\section*{Conventions}

I work with a honeycomb lattice: two sites per cell, one orthonormal orbital per site, and hopping $-t$ with $t>0$ between nearest neighbours alone. The crystal is infinite, so sums over the Brillouin zone are averages, written $\langle\cdots\rangle$. My density of states $\rho(E)$ counts states per site and per spin, so that $\int\rho\,dE=1$. The density per cell is $2\rho$. The complete elliptic integral is written with its modulus $k$:
\begin{equation}
K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}},\qquad 0\le k<1 .
\end{equation}

\section*{Problem 1: from bands to one structure function}

Let both sites have energy zero. Express $\rho(E)$ through the distribution of a single function on the Brillouin zone.

\textbf{Solution.} Let $\mathbf a_1,\mathbf a_2$ be primitive vectors and $p=\mathbf k\cdot\mathbf a_1$, $q=\mathbf k\cdot\mathbf a_2$. As $\mathbf k$ runs over the zone, $(p,q)$ covers the square $[0,2\pi)^2$ uniformly. Each site has three neighbours, and with a suitable choice of cell their phases are $1$, $e^{ip}$ and $e^{iq}$. The Bloch Hamiltonian is therefore
\begin{equation}
H=\begin{pmatrix}0&-tf\\-tf^*&0\end{pmatrix},\qquad f=1+e^{ip}+e^{iq}.
\end{equation}
Its square is $t^2|f|^2$ times the unit matrix and its trace vanishes, so the bands are $E=\pm t|f|$, with
\begin{equation}
|f|^2=3+2\cos p+2\cos q+2\cos(p-q).
\end{equation}
I define the normalised distribution of $|f|^2$,
\begin{equation}
g(w)=\langle\delta(w-|f|^2)\rangle,\qquad \int g(w)\,dw=1 .
\end{equation}
With two bands and two sites per cell,
\begin{equation}
\rho(E)=\tfrac12\langle\delta(E-t|f|)+\delta(E+t|f|)\rangle .
\end{equation}
For either sign of $E$ one delta function contributes. The change of variable $w=E^2/t^2$ has $|dw/dE|=2|E|/t^2$, which gives
\begin{equation}
\rho(E)=\frac{|E|}{t^2}\,g\!\left(\frac{E^2}{t^2}\right). \label{jac}
\end{equation}
The factor $|E|$ is a Jacobian, while the lattice enters through $g$. I keep the two apart because a difference between the site energies will change the argument of $g$ but not the form of the Jacobian.

\section*{Problem 2: one angle done, one integral left}

Write $w=x^2$ with $x>0$. Reduce $g(x^2)$ to a single integral over an algebraic function.

\textbf{Solution.} I put $p=\alpha+\beta$ and $q=\alpha-\beta$. When $\alpha$ and $\beta$ each run over a full period, the square of $(p,q)$ is covered twice and uniformly, so averages over $(\alpha,\beta)$ equal averages over $(p,q)$. Now $f=1+2e^{i\alpha}\cos\beta$ and
\begin{equation}
|f|^2=1+4\cos^2\beta+4\cos\beta\cos\alpha .
\end{equation}
For fixed $\beta$ I need the distribution of $A\cos\alpha$ with $A=4\cos\beta$. In one period $A\cos\alpha$ takes a value $u$ with $|u|<|A|$ twice, each time with slope of magnitude $\sqrt{A^2-u^2}$. Hence
\begin{equation}
\frac1{2\pi}\int_0^{2\pi}\delta(u-A\cos\alpha)\,d\alpha=\frac{1}{\pi\sqrt{A^2-u^2}},
\end{equation}
and zero for $|u|>|A|$. Here $u=x^2-1-4\cos^2\beta$.

The result depends on $\cos^2\beta$, so the four quadrants of $\beta$ contribute equally and the average over $\beta$ is $(2/\pi)\int_0^{\pi/2}d\beta$. With $s=4\cos^2\beta$ one has $|ds|=2\sqrt{s(4-s)}\,d\beta$ and $A^2=4s$. The radicand factorises:
\begin{equation}
4s-(x^2-1-s)^2=\left[(1+x)^2-s\right]\left[s-(1-x)^2\right].
\end{equation}
Both sides equal $-s^2+2(1+x^2)s-(1-x^2)^2$. Therefore
\begin{equation}
g(x^2)=\frac1{\pi^2}\int\frac{ds}{\sqrt{s\,(4-s)\,[(1+x)^2-s]\,[s-(1-x)^2]}} , \label{sint}
\end{equation}
taken over those $s$ in $(0,4)$ that also lie between $(1-x)^2$ and $(1+x)^2$.

The upper limit is the smaller of $4$ and $(1+x)^2$. This gives three cases:
\begin{itemize}
\item For $0<x<1$ the limits are $(1-x)^2$ and $(1+x)^2$, and $4$ lies above both.
\item For $1<x<3$ the limits are $(x-1)^2$ and $4$, and $(1+x)^2$ lies above both.
\item For $x>3$ the interval is empty and $g=0$.
\end{itemize}
The two largest roots exchange roles at $x=1$.

\section*{Problem 3: the elliptic integral}

For $a>b>c>0$ show that
\begin{equation}
J=\int_c^b\frac{ds}{\sqrt{s(a-s)(b-s)(s-c)}}=\frac{2}{\sqrt{b(a-c)}}\,K(k),\qquad k^2=\frac{a(b-c)}{b(a-c)} . \label{J}
\end{equation}

\textbf{Solution.} I look for a fractional linear map that sends $s=c$ to $\theta=0$ and $s=b$ to $\theta=\pi/2$:
\begin{equation}
\sin^2\theta=\frac{b(s-c)}{(b-c)s},\qquad \cos^2\theta=\frac{c(b-s)}{(b-c)s}.
\end{equation}
The two expressions add to one. Solving for $s$ gives $s=bc/[b-(b-c)\sin^2\theta]$, and from this
\begin{equation}
a-s=\frac{s(a-c)}{c}\left(1-k^2\sin^2\theta\right)
\end{equation}
with the $k^2$ of (\ref{J}). Differentiating the expression for $\sin^2\theta$ gives
\begin{equation}
ds=\frac{2(b-c)s^2}{bc}\sin\theta\cos\theta\,d\theta .
\end{equation}
The square root in $J$ becomes
\begin{equation}
\frac{(b-c)s^2}{c}\,\sin\theta\cos\theta\,\sqrt{\frac{a-c}{b}}\,\sqrt{1-k^2\sin^2\theta}.
\end{equation}
In the quotient the powers of $s$ and the trigonometric factors cancel. The constant that remains is $(2/b)\sqrt{b/(a-c)}=2/\sqrt{b(a-c)}$, which proves (\ref{J}).

I also need the complementary quantity
\begin{equation}
1-k^2=\frac{c(a-b)}{b(a-c)} . \label{comp}
\end{equation}
It is positive, so $0<k<1$. It vanishes when $a$ and $b$ merge at fixed $c>0$, and also when $c\to0$ at fixed $a>b$.

\section*{Problem 4: the closed form and its two ends}

Assemble $\rho(E)$ and find its behaviour at $E\to0$ and at the outer band edge.

\textbf{Solution.} For $0<x<1$ I insert $a=4$, $b=(1+x)^2$ and $c=(1-x)^2$. Then $b-c=4x$ and $a-c=(1+x)(3-x)$, so that
\begin{equation}
b(a-c)=(1+x)^3(3-x)=4Z_0,\qquad Z_0=(1+x)^2-\frac{(x^2-1)^2}{4}.
\end{equation}
The numerator of $k^2$ is $a(b-c)=16x=4Z_1$ with $Z_1=4x$. The prefactor $2/\sqrt{4Z_0}$ is $1/\sqrt{Z_0}$.

For $1<x<3$ the values are $a=(1+x)^2$, $b=4$ and $c=(x-1)^2$. Now $b(a-c)=16x$ and $a(b-c)=(1+x)^3(3-x)$, which are the same two quantities interchanged. Both cases read
\begin{equation}
g(x^2)=\frac{1}{\pi^2\sqrt{Z_0}}\,K\!\left(\sqrt{\frac{Z_1}{Z_0}}\right), \label{g}
\end{equation}
with
\begin{equation}
\begin{aligned}
0<x<1:&\quad Z_0=(1+x)^2-\tfrac14(x^2-1)^2,\quad Z_1=4x,\\
1<x<3:&\quad Z_0=4x,\quad Z_1=(1+x)^2-\tfrac14(x^2-1)^2 .
\end{aligned}
\end{equation}
With (\ref{jac}) and $x=|E|/t$, the honeycomb density of states per site and spin is
\begin{equation}
\rho(E)=\frac{x}{\pi^2t\sqrt{Z_0}}\,K\!\left(\sqrt{\frac{Z_1}{Z_0}}\right), \label{rho}
\end{equation}
and it vanishes for $x>3$.

At $x\to0$ I have $Z_0\to3/4$, $Z_1\to0$ and $K\to\pi/2$. Thus $g\to1/(\sqrt3\,\pi)$ and
\begin{equation}
\rho(E)\to\frac{|E|}{\sqrt3\,\pi t^2}.
\end{equation}
At $x\to3$ from below, $Z_0\to12$ and $Z_1\to0$, so $g\to1/(4\sqrt3\,\pi)$ and $\rho\to\sqrt3/(4\pi t)$. The density drops from this finite value to zero at the outer edge.

As a spot check I evaluate (\ref{sint}) numerically at one point on each side of $x=1$. To remove the endpoint singularities I set $s$ equal to the midpoint of its interval plus half the width times $\sin\varphi$. At $x=0.5$ the integral gives $g=$ 0.20167 and the closed form gives 0.20167. At $x=2$ the corresponding values are 0.084906 and 0.084906.

\section*{Problem 5: the singularity at $x=1$}

Find the leading form of $\rho$ near $|E|=t$, with its constant, and the number of states it holds.

\textbf{Solution.} From (\ref{comp}) the complementary quantity is
\begin{equation}
1-k^2=\begin{cases}\dfrac{(1-x)^3(3+x)}{(1+x)^3(3-x)},&x<1,\\\dfrac{(x-1)^3(x+3)}{16x},&x>1.\end{cases}
\end{equation}
With $\eta=|x-1|\to0$ both lines tend to $\eta^3/4$. The power is three because $c$ vanishes as $\eta^2$ while $a-b$ vanishes as $\eta$.

The known limiting form of the elliptic integral is $K(k)-\ln(4/\sqrt{1-k^2})\to0$ as $k\to1$. It gives
\begin{equation}
K\simeq\ln\frac{8}{\eta^{3/2}}=\frac32\ln\frac4\eta .
\end{equation}
Since $\sqrt{Z_0}\to2$ on both sides,
\begin{equation}
t\,\rho(E)\simeq\frac{3}{4\pi^2}\ln\frac{4}{|1-x|},\qquad x\to1 . \label{log}
\end{equation}
The divergence is logarithmic, with the same coefficient and the same constant on both sides.

The step from the closed form (\ref{rho}) to the limiting form (\ref{log}) is plotted as $t\rho$ against $\eta=|x-1|$ on a logarithmic axis, with both site energies zero. The two sides of the singularity merge with the straight line of (\ref{log}) as $\eta$ decreases. Farther out they separate, with the density above the line for $x>1$ and below it for $x<1$.

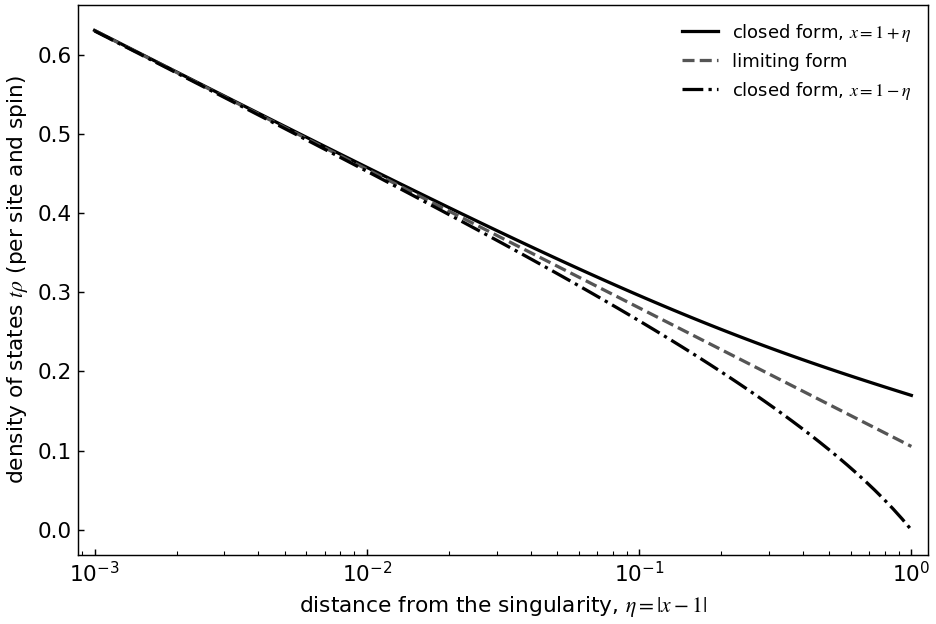

A logarithm is integrable. For one sign of $E$, a window $|x-1|<\eta_0$ holds, to leading order,
\begin{equation}
W(\eta_0)=\frac{3}{4\pi^2}\,2\int_0^{\eta_0}\ln\frac4\eta\,d\eta=\frac{3\eta_0}{2\pi^2}\left(1+\ln\frac4{\eta_0}\right) \label{W}
\end{equation}
states per site and spin. For $\eta_0=0.001$ this is 1.41 states per thousand sites. I use $W$ below to carry numerical integrals across the singular point.

\section*{Problem 6: a test through the lattice Green function}

The site-averaged Green function is $G(z)=\int\rho(E)\,dE/(z-E)$. Compute it at $z=it$ once from the Brillouin zone and once from (\ref{rho}), and check the normalisation.

\textbf{Solution.} The resolvent of the two-site Hamiltonian is $(z-H)^{-1}=(z+H)/(z^2-t^2|f|^2)$, because $H^2=t^2|f|^2$. Half its trace, averaged over the zone, is
\begin{equation}
G(z)=\left\langle\frac{z}{z^2-t^2|f|^2}\right\rangle,\qquad G(it)=-\frac{i}{t}\left\langle\frac1{1+|f|^2}\right\rangle .
\end{equation}
The integrand has no singularity at this $z$, and the double integral over $p$ and $q$ gives 0.3619 for the average.

The same average follows from the distribution $g$. With $w=x^2$ and $dw=2x\,dx$,
\begin{equation}
\left\langle\frac1{1+|f|^2}\right\rangle=2\int_0^3\frac{x\,g(x^2)}{1+x^2}\,dx .
\end{equation}
I integrate the closed form outside the window $|x-1|<\eta_0$ and add $2\cdot\frac12W(\eta_0)$ for the window, where $1/(1+x^2)$ is taken at $x=1$. The result is 0.3619. The two values agree within a relative 0.0001.

Without the factor $1/(1+x^2)$ the same procedure gives the total weight $2\int_0^3x\,g\,dx=$ 1.000, where the definition of $g$ demands one. A density counted per cell would have given twice this value.

\section*{Problem 7: a monolayer of h-BN}

Model a hexagonal boron nitride monolayer by the same lattice with energy $+\Delta$ on boron and $-\Delta$ on nitrogen. Find the density of states, its share on each sublattice, and the nitrogen occupation when the lower band is full and the upper one empty.

\textbf{Solution.} The parameters are assumed: $t=2.5$ eV and $\Delta=3$ eV. The numbers below belong to this model. Energies are measured from the midpoint of the two site energies.

\emph{Bands.} The Hamiltonian is now
\begin{equation}
H=\begin{pmatrix}\Delta&-tf\\-tf^*&-\Delta\end{pmatrix},\qquad H^2=\Delta^2+t^2|f|^2 ,
\end{equation}
so the bands are $E=\pm\sqrt{\Delta^2+t^2|f|^2}$. A state at energy $E$ has $|f|^2=x^2$ with
\begin{equation}
x^2=\frac{E^2-\Delta^2}{t^2}.
\end{equation}
Since $|f|$ covers the interval $[0,3]$, the gap is $2\Delta=$ 6.00 eV and the outer edges lie at $\pm\sqrt{\Delta^2+9t^2}=\pm$8.08 eV.

\emph{Density.} The derivative $|dw/dE|$ is again $2|E|/t^2$, so the step that led to (\ref{jac}) gives
\begin{equation}
\rho(E)=\frac{|E|}{t^2}\,g(x^2)=\frac{|E|}{\pi^2t^2\sqrt{Z_0}}\,K\!\left(\sqrt{\frac{Z_1}{Z_0}}\right),\qquad \Delta<|E|<\sqrt{\Delta^2+9t^2}, \label{bn}
\end{equation}
with $Z_0$ and $Z_1$ evaluated at the new $x$. The prefactor is $|E|/t^2$ and not $x/t$. At the gap edge $x\to0$ while $|E|\to\Delta$, so the density starts with a step
\begin{equation}
\rho(\Delta^+)=\frac{\Delta}{\sqrt3\,\pi t^2},
\end{equation}
where replacing $|E|/t$ by $x$ in (\ref{rho}) throughout would have given zero.

\emph{Singularity.} The point $x=1$ lies at $E_v=\sqrt{\Delta^2+t^2}=$ 3.91 eV and at $-E_v$. Near $E_v$ one has $x-1\simeq E_v(E-E_v)/t^2$, and (\ref{log}) becomes
\begin{equation}
\rho(E)\simeq\frac{3E_v}{4\pi^2t^2}\ln\frac{4t^2}{E_v|E-E_v|}.
\end{equation}

\emph{Sublattices.} The projector on the band at energy $E$ is $P=\frac12(1+H/E)$. Its diagonal elements are the weights $\frac12(1+\Delta/E)$ on boron and $\frac12(1-\Delta/E)$ on nitrogen. They depend on $\mathbf k$ through $E$ alone, so they multiply the density per cell $2\rho$:
\begin{equation}
\rho_{\mathrm B}(E)=\frac{|E+\Delta|}{t^2}\,g(x^2),\qquad \rho_{\mathrm N}(E)=\frac{|E-\Delta|}{t^2}\,g(x^2).
\end{equation}
Their mean is (\ref{bn}). At the bottom of the upper band the nitrogen part vanishes and the boron part is twice the mean. At the top of the lower band the roles are exchanged.

Four energies of the upper band, with densities in states per eV, site and spin:

\begin{center}
\begin{tabular}{lrrrr}
$E$ (eV) & $x$ & $\rho$ & $\rho_{\mathrm B}$ & $\rho_{\mathrm N}$\\
\hline
3 (edge) & 0 & 0.0882 & 0.176 & 0\\
3.5 & 0.721 & 0.129 & 0.240 & 0.0184\\
6 & 2.08 & 0.0768 & 0.115 & 0.0384\\
8.08 (edge) & 3.00 & 0.0594 & 0.0814 & 0.0373\\
\end{tabular}
\end{center}

The edge rows are limits from inside the band. The second row has $x<1$ and the third $x>1$, so they use the two different assignments of $Z_0$ and $Z_1$.

\emph{Occupation.} With the lower band full, the nitrogen orbital holds, per spin,
\begin{equation}
n_{\mathrm N}=\int_{E<0}\rho_{\mathrm N}\,dE=\int_\Delta^{\sqrt{\Delta^2+9t^2}}\frac{E+\Delta}{t^2}\,g(x^2)\,dE .
\end{equation}
I integrate over energy outside the window $|x-1|<\eta_0$. Because $E\,dE=t^2x\,dx$, the window itself contributes $(1+\Delta/E_v)W(\eta_0)$. The sum is $n_{\mathrm N}=$ 0.8177.

The projector gives the same quantity as a zone average,
\begin{equation}
n_{\mathrm N}=\frac12+\frac\Delta2\left\langle\frac{1}{\sqrt{\Delta^2+t^2|f|^2}}\right\rangle ,
\end{equation}
which evaluates to 0.8177. The two agree within a relative 0.0001. The boron orbital holds the remainder, $1-n_{\mathrm N}=$ 0.182 per spin.